Parameter response and the Z-vector: H₂⁺ with an exponent fixed by a rule

1. General statement

Conventions. Atomic units: energies in hartree, lengths in bohr. The nuclei are clamped. The Hamiltonian H depends on X = (X₁, …, Xₘ), which are nuclear coordinates or other constants such as a nuclear charge. The trial function ψ is real and has parameters p = (p₁, …, pₙ). The variational energy

E(p,X) = ⟨ψ|H|ψ⟩/⟨ψ|ψ⟩

includes the nuclear repulsion and is taken to be continuously differentiable. The frozen derivative ∂E/∂X_α holds p fixed while the basis functions move with their nuclei. The total derivative dE/dX_α lets p follow a differentiable prescription p(X). The force along a nuclear coordinate is −dE/dX_α.

The chain rule gives

dE/dX_α = ∂E/∂X_α + Σᵢ bᵢ dpᵢ/dX_α,   bᵢ = ∂E/∂pᵢ.   (1)

The sum is the parameter-response term. Since H is Hermitian and independent of p, bᵢ = 2⟨∂ψ/∂pᵢ|(H − E)|ψ⟩/⟨ψ|ψ⟩. Let ⟨…⟩ denote the variational Monte Carlo average over the normalised density ψ², and let E_L = Hψ/ψ be the local energy. Then

E = ⟨E_L⟩,   bᵢ = 2⟨(E_L − E) ∂ln|ψ|/∂pᵢ⟩.   (2)

So b is a covariance over the same distribution that gives E.

Energy-optimised parameters. If E is stationary in all p at every X, then b = 0 and the sum in (1) vanishes, whatever the values of dp/dX_α.

Parameters fixed by other conditions. Let n continuously differentiable conditions g(p,X) = 0 hold at every X, and let the Jacobian Mᵢⱼ = ∂gᵢ/∂pⱼ be nonsingular. By the implicit function theorem p(X) is differentiable, and

M dp/dX_α = −∂g/∂X_α.   (3)

These are m linear systems, one for each α. The response term is −bᵀM⁻¹ ∂g/∂X_α, and the row bᵀM⁻¹ carries no index α. Call it zᵀ:

Mᵀz = b,   dE/dX_α = ∂E/∂X_α − z·∂g/∂X_α.   (4)

One linear solve for the Z-vector z serves all m derivatives. Equivalently, Mᵀz = b makes the Lagrangian L = E − z·g stationary in p, and the total derivative is ∂L/∂X_α at fixed p and z.

Mean-field orbitals are the case g = ∂E_MF/∂p, with E_MF the mean-field energy and M its Hessian. These conditions make E_MF stationary and do not require b = 0. The derivation of (4) did not use that g is a gradient, so any rule with nonsingular M shows the result.

2. The model and its energy

Take one electron and two nuclei A and B, each of charge Q, a distance R apart:

H = −½∇² − Q/r_A − Q/r_B + Q²/R.

H₂⁺ is Q = 1. Keeping Q as a variable gives two external parameters, X = (R, Q). The trial function has two basis functions and one parameter, the exponent ζ:

ψ = χ_A + χ_B,   χ_A = (ζ³/π)^(1/2) exp(−ζr_A),

and likewise for χ_B. Put w = ζR. Use the spheroidal coordinates μ = (r_A + r_B)/R ≥ 1 and ν = (r_A − r_B)/R, with −1 ≤ ν ≤ 1 and volume element 2π(R/2)³(μ² − ν²) dμ dν. The two-centre integrals are then elementary:

S = ⟨χ_A|χ_B⟩ = (1 + w + w²/3) exp(−w),
J = ⟨χ_A|1/r_B|χ_A⟩/ζ = [1 − (1 + w) exp(−2w)]/w,
K = ⟨χ_A|1/r_A|χ_B⟩/ζ = (1 + w) exp(−w).

Also ⟨χ_A|1/r_A|χ_A⟩ = ζ, and

−½∇²χ_A = (−ζ²/2 + ζ/r_A) χ_A.   (5)

The kinetic energy therefore has diagonal element ζ²/2 and off-diagonal element ζ²(K − S/2). The attraction has diagonal element −Qζ(1 + J) and off-diagonal element −2QζK. Add these, divide by 1 + S and include the repulsion:

E(ζ,R,Q) = ζ² t(w) + Qζ v(w) + Q²/R,   (6)

t = (1 + K)/(1 + S) − ½,   v = −(1 + J + 2·K)/(1 + S).

A prime denotes d/dw:

S′ = −wK/3,   K′ = −w exp(−w),   J′ = [(1 + 2w) exp(−2w) − J]/w,
t′ = [K′ − (t + ½)S′]/(1 + S),   v′ = −(J′ + 2·K′ + vS′)/(1 + S).

With ∂w/∂R = ζ and ∂w/∂ζ = R, the three partial derivatives of (6) are

∂E/∂R = ζ³t′ + Qζ²v′ − Q²/R²,
∂E/∂Q = ζv + 2Q/R,   (7)
b = ∂E/∂ζ = 2ζt + Qv + w(ζt′ + Qv′).

3. The rule for the exponent

From (5) the local energy is

E_L = −ζ²/2 + ζ(χ_A/r_A + χ_B/r_B)/(χ_A + χ_B) − Q/r_A − Q/r_B + Q²/R.

As r_A → 0, χ_B/χ_A → exp(−w), so the coefficient of 1/r_A tends to ζ/[1 + exp(−w)] − Q. The same holds at B. Require E_L to stay bounded at the nuclei. This is the cusp condition:

g(ζ,R,Q) = ζ − Q[1 + exp(−ζR)] = 0.   (8)

It takes the place of the mean-field conditions: it fixes the orbital without reference to the minimum of E. Its derivatives are

M = ∂g/∂ζ = 1 + QR exp(−w),
∂g/∂R = Qζ exp(−w),   (9)
∂g/∂Q = −[1 + exp(−w)].

For positive Q and R we have M > 1, with g < 0 at ζ = Q and g > 0 at ζ = 2Q. So there is one root, it lies between Q and 2Q, and M is nonsingular at every geometry.

To solve (8), put y = (ζ − Q)R. The condition becomes y exp(y) = QR exp(−QR). With W the principal branch of the Lambert function, defined by W(x) exp[W(x)] = x,

ζ(R,Q) = Q + W(QR exp(−QR))/R.   (10)

Inserting (10) in (6) gives the energy curve in closed form.

4. The slope by two routes

Direct route. Differentiate (10), using dW/dx = W/[x(1 + W)]. This gives dy/dR = y(1 − QR)/[R(1 + y)]. Then dζ/dR = (dy/dR)/R − y/R², which reduces to

dζ/dR = −ζ(ζ − Q)/[1 + R(ζ − Q)].   (11)

It is negative: the orbitals expand as the bond stretches. By (1) the total slope is ∂E/∂R + b dζ/dR.

Z-vector route. For one parameter, the linear solve in (4) is a division:

z = b/[1 + QR exp(−w)].   (12)

With (9), both total derivatives follow from this one number:

dE/dR = ∂E/∂R − zQζ exp(−w),   (13)
dE/dQ = ∂E/∂Q + z[1 + exp(−w)].   (14)

On the rule, Q exp(−w) = ζ − Q. The last term of (13) is thus b times (11), and the two routes agree identically. The second route needs the value of ζ and the partial derivatives of g, but no derivative of the solution (10).

The six Cartesian nuclear coordinates enter E and g through R alone. With u the unit vector from A to B, the forces are F_B = −u dE/dR and F_A = −F_B. The same z gives all six components.

5. Numbers for H₂⁺

Take Q = 1 and R = 2 bohr. Equations (10), (6) and (7) give

ζ = 1.10886,   w = 2.21772,   E = -0.57683,   b = -0.14898.

As a check on b, use (2) with ∂ln ψ/∂ζ = −(r_Aχ_A + r_Bχ_B)/(χ_A + χ_B) + 3/(2ζ). The constant drops out of the covariance. Quadrature over μ and ν gives b = -0.14898.

The linear solve has M = 1.21772, so z = -0.12235. With ∂g/∂R = 0.12071, the slope in hartree/bohr is made up as follows:

frozen part ∂E/∂R:   -0.02981
response −z ∂g/∂R:   0.01477
total, from (13):   -0.01504
derivative of the closed-form curve:   -0.01504

Here b and dζ/dR = -0.09913 are both negative, so the response is positive and opposes the frozen part. Dropping it overstates the repulsive force by a factor of 1.98.

Along the curve, in atomic units:

R    ζ    E    z    frozen    response    total
1.0    1.2785    -0.40653    -0.21021    -0.61547    0.07484    -0.54063
2.0    1.1089    -0.57683    -0.12235    -0.02981    0.01477    -0.01504
3.0    1.0437    -0.56288    -0.05401    0.02400    0.00246    0.02646
4.0    1.0171    -0.53726    -0.01226    0.02234    0.00021    0.02255
5.0    1.0065    -0.51919    0.00484    0.01373    -0.00003    0.01370
6.0    1.0024    -0.50905    0.00770    0.00712    -0.00002    0.00710

The Z-vector changes sign at R = 4.57 bohr. There the cusp exponent also makes E stationary, so b = 0 and the frozen and total slopes coincide.

6. Three consequences of dropping the response

Geometry. The total slope vanishes at the minimum of the model curve, R_e = 2.161 bohr, where E = -0.57796 hartree. The frozen slope vanishes at the larger distance 2.297 bohr. Midway between these points the total slope is 0.00484 and the frozen slope is -0.00522 hartree/bohr. There the frozen force points away from the minimum.

The frozen slope lies below the total slope around the minimum and so crosses zero too late, as the plot of both slopes and the response against R shows for the cusp exponent at Q = 1. The gap between them is the response, which falls quickly as the bond stretches and passes through zero with z at R = 4.57 bohr.

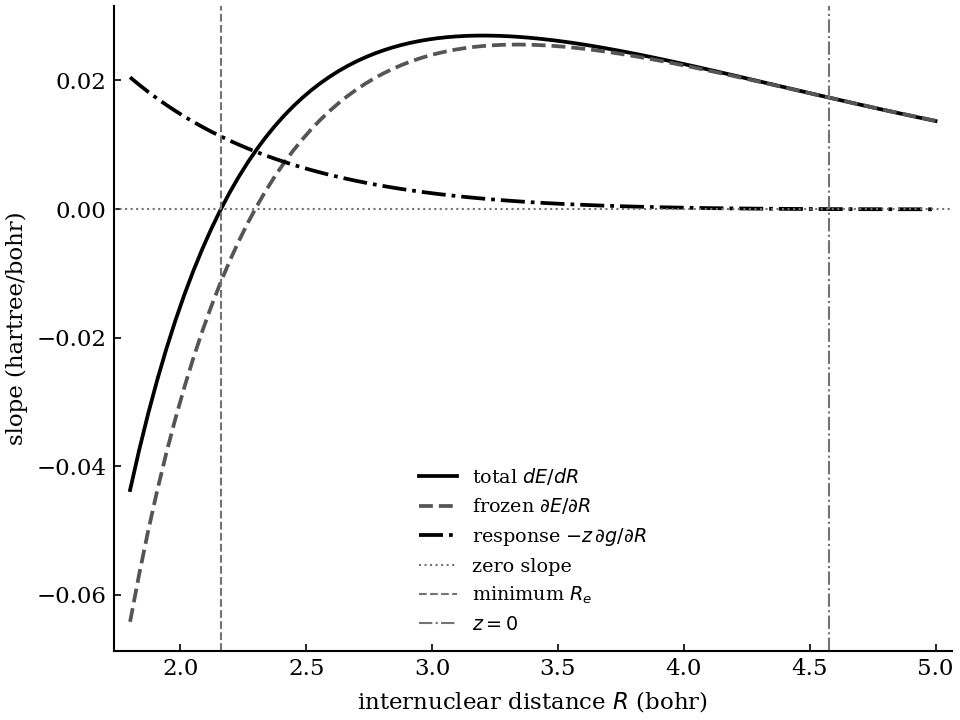

Work. As R → ∞ with Q = 1, we have ζ → 1, t → ½ and v → −1, so E → −½. The total slope integrated from R_e to infinity is the model's binding energy, −½ − E(R_e) = 0.07796 hartree. The frozen slope integrated over the same range gives 0.07201 hartree. The difference, 0.00596 hartree, is ∫ b dζ taken along the rule from ζ(R_e) to 1. The frozen force therefore does not balance the change of E.

Scaling. By (10), ζ/Q and w depend on the product QR alone. Hence (6) has the form E = Q²f(QR) + Q²/R along the rule, and differentiation gives

Q dE/dQ − R dE/dR = 2E + Q²/R.   (15)

The frozen derivatives (7) obey instead

Q ∂E/∂Q − R ∂E/∂R = 2E + Q²/R − ζb.

The response terms of (13) and (14) add zQ[1 + exp(−w)] + zQRζ exp(−w) to the left side. By (8) and (9) this is zζM = ζb, which restores (15).

At R = 2 bohr and Q = 1, the frozen derivative is ∂E/∂Q = -0.54807, and (14) gives dE/dQ = -0.68374. The left side of (15) is -0.65366 hartree and the right side is -0.65366 hartree. With frozen derivatives the left side would be -0.48846 hartree.

7. The energy-optimised exponent

Replace the cusp rule by b = 0. At fixed w, the last line of (7) is linear in ζ, so the optimised curve has the parametric form

ζ_opt = −Q(v + wv′)/(2t + wt′),   R = w/ζ_opt.

For Q = 1 and R = 2 bohr, ζ_opt = 1.23870 and E_opt = -0.58651 hartree. The curvature κ = ∂²E/∂ζ² = 1.1508 is positive, so this is a minimum. Equation (3) with g = b gives

dζ_opt/dR = −(∂²E/∂ζ∂R)/κ = -0.2031.

This exponent changes faster with R than the cusp exponent does. Yet z = b/κ = 0, and the response vanishes. The frozen slope is -0.000310 hartree/bohr. A central difference of energies, each reoptimised in ζ, gives -0.000310 hartree/bohr.

For an exponent displaced by δ = ζ − ζ_opt, Taylor expansion gives

E − E_opt = ½κδ² + O(δ³),   b = κδ + O(δ²).

The excess energy is of second order in δ. At a given dζ/dR, the response term is of first order. For the cusp rule at this distance, δ = -0.1298 and the excess energy is 0.00968 hartree.

8. Where the transpose enters

A 1 × 1 Jacobian equals its transpose. To make the transpose in (4) visible, return to the cusp rule and treat p = (ζ, w) as two independent parameters in (6), tied by two conditions:

g₁ = ζ − Q[1 + exp(−w)] = 0,   g₂ = w − ζR = 0.

On these conditions the energy curve is unchanged. With rows labelled by conditions and columns by (ζ, w), the Jacobian has

first row (1, Q exp(−w)),   second row (−R, 1).

It is not symmetric. Its determinant is D = 1 + QR exp(−w). The gradient of (6) has components

b₁ = 2ζt + Qv,   b₂ = ζ²t′ + Qζv′,

and the one-parameter gradient is b = b₁ + Rb₂. The transposed system reads

z₁ − Rz₂ = b₁,   Q exp(−w) z₁ + z₂ = b₂,

with solution

z₁ = (b₁ + Rb₂)/D,   z₂ = [b₂ − Q exp(−w) b₁]/D.

So z₁ is the z of (12). At fixed (ζ, w) the frozen slope is the derivative of the nuclear repulsion, −Q²/R², and ∂g/∂R = (0, −ζ). Equation (4) gives

dE/dR = −Q²/R² + ζz₂.   (16)

Substituting z₂ = b₂ − Q exp(−w) z₁ turns (16) into (13), because ζb₂ − Q²/R² is the first line of (7).

At Q = 1 and R = 2 bohr, b₁ = -0.54614, b₂ = 0.19858 and z₂ = 0.21189. The frozen part is now -0.25000 and the response is 0.23496. Their sum is -0.01504 hartree/bohr, as in section 5. Solving with the untransposed Jacobian would replace z₂ by (b₂ + Rb₁)/D and give the wrong slope -1.06380 hartree/bohr.

The division of the slope into a frozen part and a response depends on which parameters are held fixed. Their sum, given by (4), is the slope of the energy curve in both parametrisations.